# Choosing a cubic field for Co²⁺ resonance at 150 mT

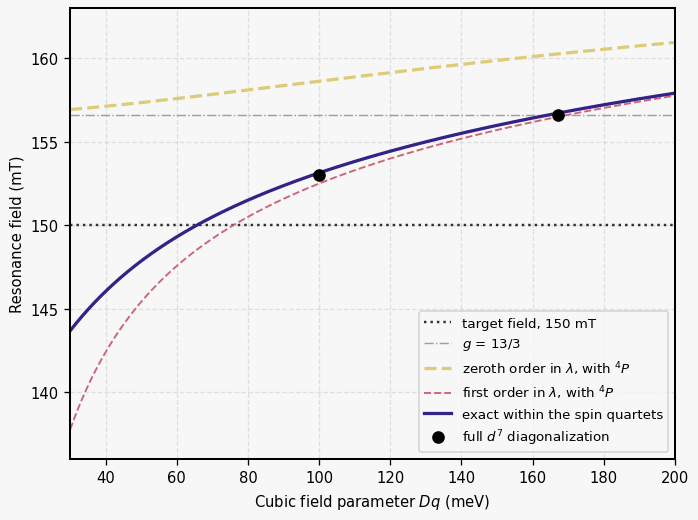

*Model: octahedral high-spin Co²⁺ at 9.5 GHz, with Racah parameter $B=100$ meV, spin-orbit constant $\zeta=60$ meV and no covalency. The octahedral splitting is $10Dq$.*

## Setting the value

**Where the solid curve meets the dotted line.** Drop a vertical from here to the axis: that is your design $Dq$. The ground doublet then has $g=678.8/150\approx4.53$, with the field in mT. This exceeds $13/3$ because spin-orbit coupling mixes in $^4T_{2g}$, whose gap is roughly $8Dq$. A weaker cubic field therefore means more mixing, a larger $g$ and a lower resonance field.

**Where the thin salmon curve meets the same line.** First-order theory would have you choose about 76 meV. Go straight up from there to the solid curve and you find a resonance near 151 mT. If your tolerance is tighter than 1 mT, perturbation theory is not enough.

**The solid curve from 60 to 80 meV.** It climbs by about 2.2 mT, or 0.11 mT per meV. Holding the resonance within ±1 mT thus allows an error of about ±9 meV in $Dq$. Between 160 and 180 meV the climb is only about 0.8 mT. Work on the left if the resonance is to report changes in the cubic field, and on the right if it should ignore them.

## Before choosing a host

**The left black dot.** The full $d^7$ calculation, spin doublets included, lands almost on the solid curve here. No such check is drawn near the 150 mT crossing, so run one before fixing the design.

The same dot gives a scale for covalency. Reducing both the orbital moment and $\zeta$ by 10% moves this resonance from 153 to about 157 mT. If the shift were equally large at lower $Dq$, you would have to aim for 146 mT on the solid curve, which means $Dq\approx40$ meV. Weak-field ligands such as heavier halides take you left along the curve, but their greater covalency pushes the resonance back up. Select the host on both properties together.

**The right black dot, on the $g=13/3$ line.** Look straight up to the yellow curve. That vertical distance, nearly 4 mT, is the upward shift from $^4P$ mixed into the ground level; spin-orbit mixing with excited levels cancels it. A sample resonating here is no reference for an ion free of both effects. To place a candidate host on the horizontal axis, take $Dq$ from its optical spectrum, not from $g$ alone.